## Appendix A. Snap-in distance of a scanning-probe cantilever

### A.1 Premises and conventions

A rigid sphere of radius $R$, the probe, is fixed to the free end of a cantilever and faces a rigid flat sample that fills a half-space. The **gap** $z$ is the shortest distance between their surfaces. The **undeflected gap** $d$ is the gap the probe would have if the sample did not attract it. It is set by the position of the cantilever base, and constant forces such as weight and buoyancy are absorbed in it. The **deflection** $w=d-z$ is counted positive towards the sample. Primes denote derivatives with respect to the gap, or the scaled gap, at fixed $d$, and dots denote time derivatives.

The derivation rests on six premises.

1. **Spring.** The probe moves along the normal to the sample. The cantilever acts as a linear spring of stiffness $k>0$ and stores the energy $kw^2/2$.
2. **Attraction.** Volume elements $\mathrm dV_1$ of the probe and $\mathrm dV_2$ of the sample, a distance $r$ apart, have the non-retarded van der Waals energy $-H\,\mathrm dV_1\mathrm dV_2/(\pi^2r^6)$, and these energies add. The Hamaker constant $H>0$ includes the effect of the liquid between the bodies and does not depend on the gap.
3. **Contact.** The surfaces are uncharged, and no other surface force acts for $z>z_0$. A hard wall at the contact gap $z_0>0$ stops the probe.
4. **Large radius.** The force is taken at leading order in $z/R$. Section A.7 derives the first correction.
5. **Motion.** The probe has an effective mass $m>0$, and the liquid exerts a drag $-\gamma(z)\dot z$ with a smooth coefficient $\gamma(z)>0$. No random force acts.
6. **Slow approach.** The base starts far from the sample and is lowered so slowly that $d$ is a constant in the equation of motion. The probe follows its stable equilibrium as long as that equilibrium exists.

### A.2 Force between sphere and half-space

Consider a volume element of the probe at height $s$ above the sample surface. Divide the sample into rings of radius $\rho$ lying a vertical distance $\zeta\ge s$ below the element. By premise 2 the energy of the element per unit volume is

$$
u(s)=-\frac{H}{\pi^2}\int_s^\infty \mathrm d\zeta\int_0^\infty\frac{2\pi\rho\,\mathrm d\rho}{(\rho^2+\zeta^2)^3}
=-\frac{H}{2\pi}\int_s^\infty\frac{\mathrm d\zeta}{\zeta^4}
=-\frac{H}{6\pi s^3}. \tag{A1}
$$

A horizontal slice of the sphere at height $h$ above its lowest point has the area $\pi h(2R-h)$ and lies at $s=z+h$. Summing the slices gives the interaction energy

$$
U_R(z)=-\frac H6\int_0^{2R}\frac{h(2R-h)}{(z+h)^3}\,\mathrm dh . \tag{A2}
$$

The force along increasing $z$ is $-U_R'$, so the attraction, counted positive towards the sample, is $F_R=U_R'$. Differentiate under the integral sign, return to the variable $s$, and write $b=z+2R$. Since $h(2R-h)=(s-z)(b-s)$,

$$
F_R=\frac H2\int_z^{b}\frac{(s-z)(b-s)}{s^4}\,\mathrm ds
=\frac H2\left[\frac1s-\frac{z+b}{2s^2}+\frac{zb}{3s^3}\right]_z^b
=\frac H2\,\frac{(b-z)^3}{6z^2b^2}.
$$

Inserting $b=z+2R$ gives

$$
F_R(z)=\frac{HR}{6z^2}\left(1+\frac{z}{2R}\right)^{-2}. \tag{A3}
$$

Under premise 4 the last factor is replaced by 1. The attraction and the energy that belongs to it, chosen to vanish at infinite gap, are then

$$
F(z)=\frac{HR}{6z^2},\qquad U(z)=-\frac{HR}{6z}. \tag{A4}
$$

### A.3 Equilibrium and stability

The potential energy of spring and probe together is

$$
V(z)=\frac k2(d-z)^2-\frac{HR}{6z}, \tag{A5}
$$

and by premise 5 the probe obeys

$$
m\ddot z+\gamma(z)\dot z=-V'(z)=k(d-z)-\frac{HR}{6z^2}. \tag{A6}
$$

At an equilibrium the right side vanishes, so the spring force balances the attraction. Solved for the undeflected gap, this condition reads

$$
d=z+\frac{HR}{6kz^2}. \tag{A7}
$$

To decide stability, displace the probe from an equilibrium by a small amount $\xi$. The drag is already of first order in $\dot\xi$, so $\gamma$ is evaluated at the equilibrium gap, and the linearised equation is

$$
m\ddot\xi+\gamma\dot\xi+k_{\rm eff}\,\xi=0,\qquad
k_{\rm eff}=V''(z)=k-\frac{HR}{3z^3}. \tag{A8}
$$

Solutions proportional to $e^{pt}$ require $mp^2+\gamma p+k_{\rm eff}=0$. The two roots have the sum $-\gamma/m<0$ and the product $k_{\rm eff}/m$. If $k_{\rm eff}>0$, they are either both negative or complex conjugates with negative real part, and the displacement decays. If $k_{\rm eff}<0$, they are real and of opposite sign, and one solution grows. By Lyapunov's linearisation theorem, which applies when no root has zero real part, the same conclusions hold for the nonlinear equation (A6).

Stability is therefore decided by the sign of $k_{\rm eff}$. The mass and the drag of the liquid set the rates of decay and growth, but they do not enter the threshold.

### A.4 The critical gap

The effective stiffness in (A8) increases monotonically with $z$, from $-\infty$ as $z\to0$ to $k$ as $z\to\infty$. It thus has a single zero, where the magnitude of the force gradient equals the spring stiffness:

$$
\boxed{\,z_c=\left(\frac{HR}{3k}\right)^{1/3}.} \tag{A9}
$$

Equilibria with $z>z_c$ are stable, and those with $z<z_c$ are unstable. The deflection at the critical gap follows from the force balance and from $HR=3kz_c^3$:

$$
\boxed{\,w_c=\frac{HR}{6kz_c^2}=\frac{z_c}{2},\qquad d_c=z_c+w_c=\frac{3z_c}{2}.} \tag{A10}
$$

At the threshold the cantilever has bent through one third of the undeflected gap, whatever the values of $H$, $R$ and $k$. The attraction at that point is

$$
F_c=kw_c=\left(\frac{k^2HR}{24}\right)^{1/3}. \tag{A11}
$$

The probe reaches the critical gap before it touches the wall if $z_c>z_0$, that is, if $k<HR/(3z_0^3)$. For a stiffer spring $k_{\rm eff}$ is positive at every gap above $z_0$, and the probe comes into contact continuously. The range of validity of (A9)–(A11) is thus that of premises 1–6 with $z_0<z_c\ll R$.

Within this range each of the three critical lengths determines the Hamaker constant when $k$ and $R$ are known:

$$
H=\frac{3kz_c^3}{R}=\frac{24kw_c^3}{R}=\frac{8kd_c^3}{9R}. \tag{A12}
$$

Because the lengths enter as cubes, a small relative error in any of them produces three times that relative error in $H$.

### A.5 The two branches and the jump

The linear analysis does not say where the probe goes once stability is lost. To find out, introduce $x=z/z_c$ and $\delta=d/z_c$. With $HR=3kz_c^3$ the energy (A5) becomes $V=kz_c^2\,v$, where

$$
v(x)=\frac{(\delta-x)^2}{2}-\frac1{2x},\qquad
v'(x)=g(x)-\delta,\qquad g(x)=x+\frac1{2x^2}. \tag{A13}
$$

The equilibrium condition is $g(x)=\delta$. The derivative $g'=1-x^{-3}$ equals $k_{\rm eff}/k$, so $g$ falls for $0<x<1$ and rises for $x>1$. It diverges at both ends of the positive axis, and its height above the minimum factorises:

$$
g(x)-\frac32=\frac{2x^3-3x^2+1}{2x^2}=\frac{(x-1)^2(2x+1)}{2x^2}. \tag{A14}
$$

Three cases follow.

**Above the threshold, $\delta>3/2$.** There are two equilibria, a stable one at $x_s>1$ and an unstable one at $x_u<1$. They solve the cubic $2x^3-2\delta x^2+1=0$. The substitution $x=(\delta/3)(1+2\cos\theta)$ and the identity $\cos3\theta=4\cos^3\theta-3\cos\theta$ turn the cubic into

$$
\frac{4\delta^3}{27}(\cos3\theta-1)+1=0 .
$$

Define $\varphi=\arccos[1-27/(4\delta^3)]$, which lies between $0$ and $\pi$. The three roots correspond to $\theta=\varphi/3$ and $\theta=(2\pi\mp\varphi)/3$. The angle $(2\pi+\varphi)/3$ has a cosine below $-1/2$ and gives a negative gap, which is discarded. The other two give

$$
x_s=\frac\delta3\left(1+2\cos\frac\varphi3\right),\qquad
x_u=\frac\delta3\left(1+2\cos\frac{2\pi-\varphi}{3}\right). \tag{A15}
$$

For large $\delta$ the angle $\varphi$ tends to zero and $x_s/\delta\to1$, so the approach of premise 6 starts on the stable branch. Differentiating $g(x_s)=\delta$ gives

$$
\frac{\mathrm dx_s}{\mathrm d\delta}=\frac{1}{1-x_s^{-3}}>1 . \tag{A16}
$$

The probe therefore advances faster than the base, and the ratio of their displacements diverges as $x_s\to1$. The deflection $z_c/(2x_s^2)$ grows steadily during the approach, so $z_c/2$ is the largest deflection before the jump.

**At the threshold, $\delta=3/2$.** Here $\varphi=\pi$, and the two branches merge at $x=1$. By (A14), $v'$ is positive on both sides of this point, so a probe displaced towards the sample is pulled further in.

**Below the threshold, $\delta<3/2$.** No equilibrium remains, and (A13) and (A14) give

$$
V'(z)\ge k(d_c-d)>0 \tag{A17}
$$

at every gap. The sum of spring force and attraction points towards the sample everywhere. A probe that starts from rest cannot turn back, because (A6) makes its acceleration negative whenever its velocity is zero, and it has no resting point before the wall. This motion is the snap-in. When $d$ passes just below $d_c$, the probe travels the distance $z_c-z_0$ at a fixed position of the base.

### A.6 The energy barrier

For $d>d_c$, and provided that the unstable equilibrium lies outside the wall, the probe is separated from contact by the barrier

$$
\Delta V=kz_c^2\,\Delta v,\qquad \Delta v=v(x_u)-v(x_s). \tag{A18}
$$

Since $v'$ vanishes at both equilibria, their shifts with $\delta$ do not contribute to the derivative of $\Delta v$. The explicit dependence $\partial v/\partial\delta=\delta-x$ leaves

$$
\frac{\mathrm d\,\Delta v}{\mathrm d\delta}=(\delta-x_u)-(\delta-x_s)=x_s-x_u>0 . \tag{A19}
$$

The barrier thus falls monotonically during the approach and vanishes when the branches merge. Put $\varepsilon=\delta-3/2$. Near $x=1$ the right side of (A14) is $\tfrac32(x-1)^2$ at leading order, so $x_{s,u}\simeq1\pm(2\varepsilon/3)^{1/2}$. Integrating (A19) from $\varepsilon=0$ gives

$$
\Delta V\simeq2kz_c^2\left(\frac{2\varepsilon}{3}\right)^{3/2}\qquad(\varepsilon\to0). \tag{A20}
$$

Let $d_T$ be the undeflected gap at which the barrier equals the thermal energy $k_BT$, where $k_B$ is Boltzmann's constant and $T$ the temperature, and let $z_T$ be the stable gap there. With $\tau=k_BT/(kz_c^2)$, equation (A20) gives, at leading order in small $\tau$,

$$
d_T-d_c\simeq\frac{3z_c}{2}\left(\frac\tau2\right)^{2/3},\qquad
z_T-z_c\simeq z_c\left(\frac\tau2\right)^{1/3}. \tag{A21}
$$

### A.7 First correction for a finite radius

To find the effect of premise 4, keep the full force (A3) and put $\lambda=z_c/R$, with $z_c$ still defined by (A9). The equilibrium condition becomes

$$
\delta=x+\frac{1}{2x^2(1+\lambda x/2)^2}. \tag{A22}
$$

Stability is again lost where the derivative of the right side vanishes, which gives

$$
x^3=\frac{1+\lambda x}{(1+\lambda x/2)^3}=1-\frac{\lambda x}{2}+O(\lambda^2).
$$

The root near 1 is $x=1-\lambda/6+O(\lambda^2)$. The right side of (A22) expands as $g(x)-\lambda/(2x)+O(\lambda^2)$. Because $g'(1)=0$, the shift of the root does not change $g$ at first order, and the threshold is $\delta=3/2-\lambda/2+O(\lambda^2)$. The corrected critical lengths are

$$
z_c^{(R)}=z_c\left[1-\frac{z_c}{6R}+O(\lambda^2)\right],\qquad
d_c^{(R)}=\frac{3z_c}{2}\left[1-\frac{z_c}{3R}+O(\lambda^2)\right]. \tag{A23}
$$

### A.8 Numerical illustration: a silica colloid probe over an oxide layer in water

Take a model of a silica sphere above a thick silica layer on a wafer, immersed in water at $T$ = 300 K. The layer is treated as a half-space and both surfaces as uncharged. The assumed parameters are a Hamaker constant across the water of $H$ = 10⁻²⁰ J, a radius of $R$ = 5 µm, a stiffness of $k$ = 0.1 N/m and a contact gap of $z_0$ = 0.2 nm. All results below belong to this model.

Equations (A9)–(A11) give the critical gap $z_c$ = 5.50 nm, the deflection $w_c$ = 2.75 nm and the attraction $F_c$ = 0.275 nN. The critical gap exceeds $z_0$, and $z_c/R$ = 0.0011. By (A23) the finite radius lowers the critical gap by 0.018 % and the critical undeflected gap by 0.037 %.

The table follows the approach by means of (A15) and (A18). Its last row is the threshold.

| Undeflected gap $d$ (nm) | Stable gap (nm) | Deflection $w$ (nm) | Unstable gap (nm) | Barrier $\Delta V/k_BT$ |
|---|---|---|---|---|
| 12.00 | 11.35 | 0.65 | 3.05 | 479 |
| 10.00 | 8.96 | 1.04 | 3.61 | 147 |
| 9.00 | 7.53 | 1.47 | 4.14 | 40.3 |
| 8.50 | 6.57 | 1.93 | 4.66 | 7.52 |
| 8.25 | 5.50 | 2.75 | 5.50 | 0 |

The energy scale $kz_c^2$ equals 731 $k_BT$. Solving $\Delta V=k_BT$ with (A15) and (A18) gives $d_T-d_c$ = 0.064 nm and $z_T-z_c$ = 0.51 nm. The leading-order forms (A21) give 0.064 nm and 0.48 nm. The barrier thus exceeds $k_BT$ until the last 0.064 nm of base travel before the threshold.

When the undeflected gap passes below $d_c$ = 8.25 nm, the model probe leaves its equilibrium at a gap of 5.50 nm and jumps 5.30 nm into contact.

The force balance (A7) shows why the probe must jump: it is plotted as $d$ against $z$ for $H$ = 10⁻²⁰ J, $R$ = 5 µm and $k$ = 0.1 N/m, and its height above the line $d=z$ is the deflection. Each $d>d_c$ meets the curve twice, at a stable gap to the right of $z_c$ and at an unstable gap to the left. During the approach the probe moves down the right branch to the minimum at $z_c$ = 5.50 nm and $d_c$ = 8.25 nm, where the branches merge and below which no equilibrium remains.

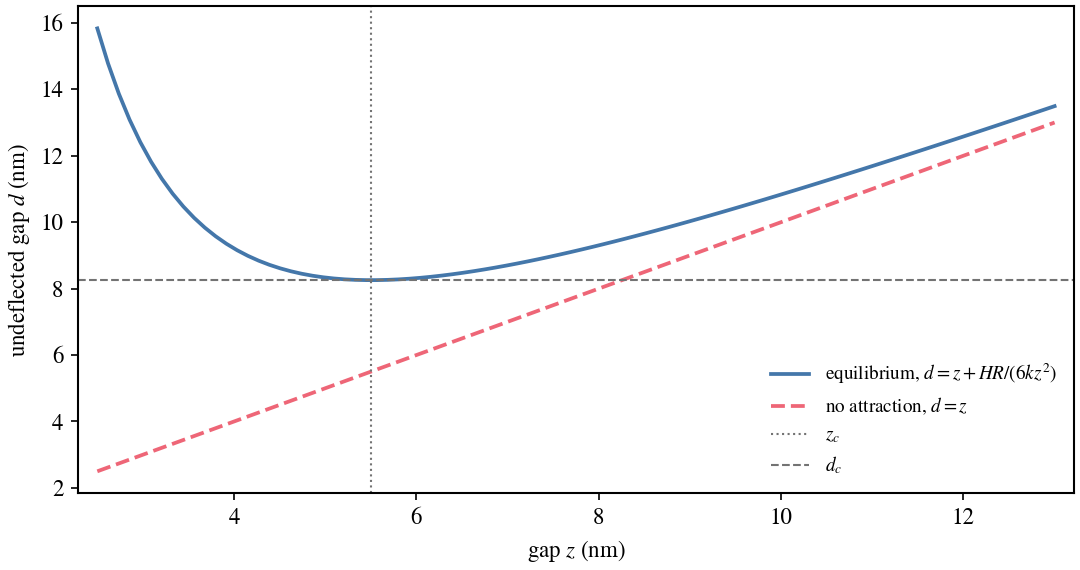

